# Curvature of the spherically averaged Fermi hole

**On the premises.** The wavefunction is one normalised Slater determinant of $N\ge 2$ orthonormal spin orbitals. Each is a real spatial orbital times a spin function, $\alpha$ or $\beta$, and the spatial orbitals of spin $s$ are $\psi_1,\dots,\psi_{N_s}$. They need not solve the Hartree–Fock equations. Atomic units are used, with lengths in bohr, $a_0$. Define

$$
\gamma_s(\mathbf r,\mathbf r')=\sum_i\psi_i(\mathbf r)\psi_i(\mathbf r'),\qquad
\rho_s(\mathbf r)=\gamma_s(\mathbf r,\mathbf r),\qquad
\tau_s(\mathbf r)=\sum_i|\nabla\psi_i(\mathbf r)|^2 . \tag{1}
$$

In this convention $\tau_s$ carries no factor $\tfrac12$, so the kinetic energy of spin $s$ is $\tfrac12\int\tau_s\,d^3r$.

The reference point $\mathbf r$ has $\rho_s(\mathbf r)>0$, and the orbitals have continuous derivatives through fourth order in a closed ball centred on it. A nuclear cusp must therefore lie outside the ball. In the expansions, the distance $u=|\mathbf r'-\mathbf r|$ is smaller than the radius of the ball.

**On the pair density of a determinant.** Let $x$ stand for position and spin. The pair density, normalised to the $N(N-1)$ ordered pairs, is

$$
P(x_1,x_2)=N(N-1)\int\Psi^2\,dx_3\cdots dx_N .
$$

Write each factor $\Psi$ as $(N!)^{-1/2}$ times a signed sum over permutations of the spin orbitals $\phi_i$. By orthonormality, a product of two permutations integrates to zero unless they assign the same orbitals to electrons $3,\dots,N$. The two are then either identical, giving a plus sign, or differ by the exchange of electrons 1 and 2, giving a minus sign. Each ordered pair $i\ne j$ on electrons 1 and 2 occurs $(N-2)!$ times, which cancels the prefactor $N(N-1)/N!$. Hence

$$
P(x_1,x_2)=\sum_{i\ne j}\left[\phi_i(x_1)^2\phi_j(x_2)^2-\phi_i(x_1)\phi_j(x_1)\phi_i(x_2)\phi_j(x_2)\right].
$$

The bracket vanishes for $i=j$, so these terms may be added and the sums factorise. With both spins set to $s$,

$$
P_{ss}(\mathbf r,\mathbf r')=\rho_s(\mathbf r)\rho_s(\mathbf r')-\gamma_s(\mathbf r,\mathbf r')^2 . \tag{2}
$$

**On the sign and normalisation of the hole.** Given an electron of spin $s$ at $\mathbf r$, the density of the other electrons of that spin is the conditional pair density $c_s=P_{ss}/\rho_s(\mathbf r)$. By (2),

$$
c_s(\mathbf r,\mathbf r')=\rho_s(\mathbf r')-h_s(\mathbf r,\mathbf r'),\qquad
h_s(\mathbf r,\mathbf r')=\frac{\gamma_s(\mathbf r,\mathbf r')^2}{\rho_s(\mathbf r)}\ge 0 . \tag{3}
$$

The Fermi hole is $-h_s$, and $h_s$ is its magnitude. Orthonormality gives $\int\gamma_s^2\,d^3r'=\sum_i\psi_i(\mathbf r)^2=\rho_s(\mathbf r)$. Thus $h_s$ integrates over $\mathbf r'$ to 1 and $c_s$ to $N_s-1$. At $\mathbf r'=\mathbf r$ we have $h_s=\rho_s$ and $c_s=0$.

**On the factor 1/6 and the missing odd powers.** Put $\mathbf r'=\mathbf r+u\mathbf n$ with $\mathbf n$ a unit vector, and let $\langle\cdots\rangle=(4\pi)^{-1}\int\cdots\,d\Omega_{\mathbf n}$. For a function $f$ with four continuous derivatives in the ball, Taylor's theorem gives

$$
f(\mathbf r+u\mathbf n)=f+u\,n_k\partial_kf+\frac{u^2}{2}n_kn_l\,\partial_k\partial_lf+\frac{u^3}{6}n_kn_ln_m\,\partial_k\partial_l\partial_mf+O(u^4),
$$

where repeated Cartesian indices are summed. The fourth derivatives are bounded in the ball, so the remainder is uniform in direction and stays $O(u^4)$ on averaging.

The terms in $u$ and $u^3$ change sign under $\mathbf n\to-\mathbf n$ and average to zero. Reflection of one axis shows that $\langle n_kn_l\rangle=0$ for $k\ne l$. The three diagonal averages are equal by symmetry and add to 1, so $\langle n_kn_l\rangle=\delta_{kl}/3$. Therefore

$$
\langle f(\mathbf r+u\mathbf n)\rangle=f(\mathbf r)+\frac{u^2}{6}\nabla^2f(\mathbf r)+O(u^4). \tag{4}
$$

**On which argument is differentiated.** The reference electron stays fixed. The Laplacian in (4) therefore acts on $\mathbf r'$, and the denominator of $h_s$ is a constant. Write $\nabla'$ for the gradient in $\mathbf r'$. The derivatives of $\gamma_s$ follow from those of the density, which by the product rule are

$$
\nabla\rho_s=2\sum_i\psi_i\nabla\psi_i,\qquad
\nabla^2\rho_s=2\sum_i\psi_i\nabla^2\psi_i+2\tau_s .
$$

In $\gamma_s$, the operator $\nabla'$ acts on one factor of each product. Differentiating first and then setting $\mathbf r'=\mathbf r$ gives

$$
\nabla'\gamma_s\big|_{\mathbf r'=\mathbf r}=\tfrac12\nabla\rho_s,\qquad
\nabla'^2\gamma_s\big|_{\mathbf r'=\mathbf r}=\sum_i\psi_i\nabla^2\psi_i=\tfrac12\nabla^2\rho_s-\tau_s . \tag{5}
$$

**On the curvature itself.** The Laplacian of a square is $\nabla'^2\gamma_s^2=2\gamma_s\nabla'^2\gamma_s+2|\nabla'\gamma_s|^2$. Inserting (5) and dividing by $\rho_s$,

$$
\nabla'^2h_s\big|_{\mathbf r'=\mathbf r}
=\frac{2\rho_s\left(\tfrac12\nabla^2\rho_s-\tau_s\right)+\tfrac12|\nabla\rho_s|^2}{\rho_s}.
$$

Equation (4) then gives the spherical average $\bar h_s=\langle h_s\rangle$:

$$
\boxed{\;\bar h_s(\mathbf r,u)=\rho_s+\frac{u^2}{6}\left[\nabla^2\rho_s-2\tau_s+\frac{|\nabla\rho_s|^2}{2\rho_s}\right]+O(u^4)\;} \tag{6}
$$

All quantities on the right are evaluated at $\mathbf r$. The gradient term comes from squaring the linear term of $\gamma_s$ before averaging: that term averages to zero, but its square does not unless $\nabla\rho_s=0$.

For brevity, define

$$
D_s=\tau_s-\frac{|\nabla\rho_s|^2}{4\rho_s},\qquad
Q_s=\frac16\left(\nabla^2\rho_s-2D_s\right). \tag{7}
$$

Then $\bar h_s=\rho_s+Q_su^2+O(u^4)$. Here "curvature" means the coefficient $Q_s$; the second derivative of $\bar h_s$ at $u=0$ is $2Q_s$, and that of the signed hole is $-2Q_s$.

**On the disappearance of the Laplacian.** The density in (3) is taken at $\mathbf r'$, so it must be averaged too. By (4), its average is $\rho_s+\tfrac16u^2\nabla^2\rho_s+O(u^4)$. Subtracting (6) removes both the constant and the Laplacian:

$$
\boxed{\;\bar c_s(\mathbf r,u)=\frac{u^2}{3}\left[\tau_s-\frac{|\nabla\rho_s|^2}{4\rho_s}\right]+O(u^4)=\frac{D_s}{3}u^2+O(u^4)\;} \tag{8}
$$

The mean number of other spin-$s$ electrons within a small distance $R$ of the reference electron is consequently

$$
\int_0^R4\pi u^2\,\bar c_s\,du=\frac{4\pi}{15}D_sR^5+O(R^7).
$$

**On the sign of $D_s$.** Lagrange's identity for real numbers reads

$$
\sum_ia_i^2\sum_jb_j^2-\Big(\sum_ia_ib_i\Big)^2=\sum_{i<j}(a_ib_j-a_jb_i)^2 .
$$

Take $a_i=\psi_i$ and $b_i=\partial_k\psi_i$, and sum over the three axes. The left side becomes $\rho_s\tau_s-\tfrac14|\nabla\rho_s|^2$, so

$$
D_s=\frac{1}{\rho_s}\sum_{i<j}|\mathbf w_{ij}|^2\ge0,\qquad
\mathbf w_{ij}=\psi_i\nabla\psi_j-\psi_j\nabla\psi_i . \tag{9}
$$

It follows that $Q_s\le\tfrac16\nabla^2\rho_s$. For $N_s=1$ the sum is empty and equality holds, in agreement with (3), which then gives $h_s=\rho_s(\mathbf r')$ and $c_s=0$. By (7), the averaged hole magnitude has a local maximum at $u=0$ where $\nabla^2\rho_s<2D_s$, and a local minimum where $\nabla^2\rho_s>2D_s$.

**On the choice of orbitals.** Replace $\psi_i$ by $\sum_jO_{ij}\psi_j$, with $O$ a constant orthogonal matrix. Since $\sum_iO_{ij}O_{im}=\delta_{jm}$, the function $\gamma_s$ is unchanged. So are $\rho_s$ and $\tau_s$, the latter being $\nabla\cdot\nabla'\gamma_s$ at $\mathbf r'=\mathbf r$. Thus $D_s$ and $Q_s$ are properties of the occupied space, and any real orthonormal basis of that space serves to compute them.

**On where real orbitals were needed.** For complex orbitals, take $\gamma_s=\sum_i\psi_i^*(\mathbf r)\psi_i(\mathbf r')$. The same count of permutations gives $|\gamma_s|^2$ in place of $\gamma_s^2$ in (2). The first relation of (5) becomes $\nabla'\gamma_s=\tfrac12\nabla\rho_s+\mathrm i\,\mathbf j_s$, with $\mathbf j_s=\operatorname{Im}\sum_i\psi_i^*\nabla\psi_i$, and the second holds for the real part of $\nabla'^2\gamma_s$. At coincidence, $\nabla'^2|\gamma_s|^2=2\rho_s\operatorname{Re}\nabla'^2\gamma_s+2|\nabla'\gamma_s|^2$ gains the term $2|\mathbf j_s|^2$. In $Q_s$ and in (8), $D_s$ is then replaced by $D_s-|\mathbf j_s|^2/\rho_s$. Real orbitals have $\mathbf j_s=0$.

**On a model of beryllium.** Describe the $1s^22s^2$ determinant with two normalised Slater functions of the distance $r$ from the nucleus,

$$
\chi_1=\sqrt{\frac{\zeta_1^3}{\pi}}\;e^{-\zeta_1r},\qquad
\chi_2=\sqrt{\frac{\zeta_2^5}{3\pi}}\;r\,e^{-\zeta_2r}.
$$

The exponents are assumed parameters, $\zeta_1$ = 3.7 $a_0^{-1}$ and $\zeta_2$ = 1.0 $a_0^{-1}$, and the numbers below belong to this model. From $\int_0^\infty r^3e^{-\lambda r}dr=6/\lambda^4$, the overlap is

$$
S=\frac{8\sqrt{3\zeta_1^3\zeta_2^5}}{(\zeta_1+\zeta_2)^4},
$$

which equals 0.202. Each spin occupies the orthonormal pair

$$
\psi_1=\chi_1,\qquad \psi_2=\frac{\chi_2-S\chi_1}{\sqrt{1-S^2}} .
$$

The part of $\psi_2$ proportional to $\chi_1$ cancels in $\mathbf w_{12}$. With $d\chi_1/dr=-\zeta_1\chi_1$ and $d\chi_2/dr=(1/r-\zeta_2)\chi_2$, equations (1) and (9) give

$$
\rho_s=\frac{\chi_1^2+\chi_2^2-2S\chi_1\chi_2}{1-S^2},\qquad
D_s=\frac{\chi_1^2\chi_2^2\,(\zeta_1-\zeta_2+1/r)^2}{(1-S^2)\,\rho_s}. \tag{10}
$$

**On the core–valence boundary.** The radial density $4\pi r^2\rho_s$ has a core maximum at 0.267 $a_0$ and a valence maximum at 2.03 $a_0$. Define the boundary as the minimum between them, which lies at $r_b$ = 1.074 $a_0$. There $d\rho_s/dr=-2\rho_s/r_b$, so the gradient term of $D_s$ reduces to $\rho_s/r_b^2$. With $\nabla^2\rho_s=d^2\rho_s/dr^2+(2/r)\,d\rho_s/dr$, the values at $r_b$ are:

| Quantity | Value | Unit |
|---|---|---|
| $\rho_s$ | 0.01704 | $a_0^{-3}$ |
| $\tau_s$ | 0.08054 | $a_0^{-5}$ |
| $\lvert\nabla\rho_s\rvert^2/(4\rho_s)$ | 0.01477 | $a_0^{-5}$ |
| $\nabla^2\rho_s$ | 0.1904 | $a_0^{-5}$ |
| $D_s$ | 0.06577 | $a_0^{-5}$ |
| $Q_s$ | 0.009806 | $a_0^{-5}$ |

Equations (7) and (10) give the same $D_s$.

The coefficients can be compared with averages taken without expansion. In this model $h_s$ and $c_s$ depend on $\mathbf r'$ through its length $r'$. With $\mu$ the cosine of the angle between $\mathbf r$ and $\mathbf n$, we have $r'^2=r_b^2+u^2+2r_bu\mu$ and $d\mu=r'dr'/(r_bu)$. For $u<r_b$, therefore,

$$
\langle f\rangle=\frac12\int_{-1}^{1}f\,d\mu=\frac{1}{2r_bu}\int_{r_b-u}^{r_b+u}f(r')\,r'\,dr' . \tag{11}
$$

Numerical integration of (3) by means of (11) gives:

| $u$ in $a_0$ | $(\bar h_s-\rho_s)/u^2$ in $a_0^{-5}$ | $\bar c_s/u^2$ in $a_0^{-5}$ |
|---|---|---|
| 0.2 | 0.010219 | 0.024675 |
| 0.1 | 0.0099081 | 0.022598 |
| 0.05 | 0.0098317 | 0.022091 |
| 0.025 | 0.0098127 | 0.021965 |
| limits $Q_s$ and $D_s/3$ | 0.0098064 | 0.021923 |

In both columns, each halving of $u$ divides the distance from the limit by about four, in accord with the $O(u^4)$ remainders in (6) and (8).

The full averages $\bar h_s-\rho_s$ and $\bar c_s$ from (11) are compared in the plot with their leading terms $Q_su^2$ and $D_su^2/3$, for a reference electron at $r_b$ = 1.074 $a_0$ with $\zeta_1$ = 3.7 $a_0^{-1}$ and $\zeta_2$ = 1.0 $a_0^{-1}$. Both follow their parabolas at small $u$ and then rise above them, the conditional density sooner than the hole magnitude. At $u$ = 0.2 $a_0$, the full result exceeds the leading term by 13% for $\bar c_s$ and by 4.2% for $\bar h_s-\rho_s$.

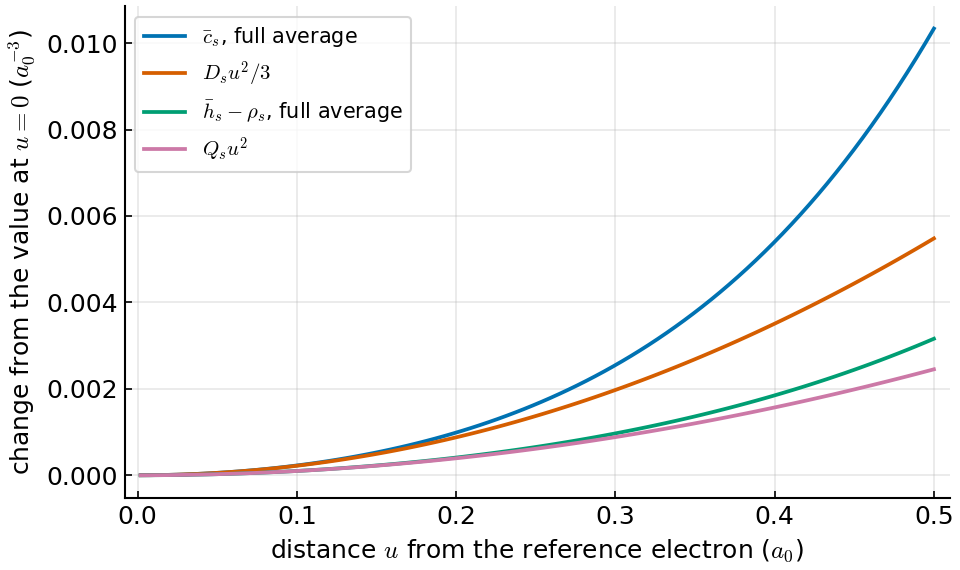

At the boundary the averaged density rises with $u$, with coefficient $\nabla^2\rho_s/6$ = 0.03173 $a_0^{-5}$. A fraction $2D_s/\nabla^2\rho_s$ = 0.69 of this rise belongs to the other electron of the same spin, and the rest to the hole. Since $Q_s>0$, the spherically averaged Fermi hole of the model initially deepens with distance from a reference electron at the core–valence boundary.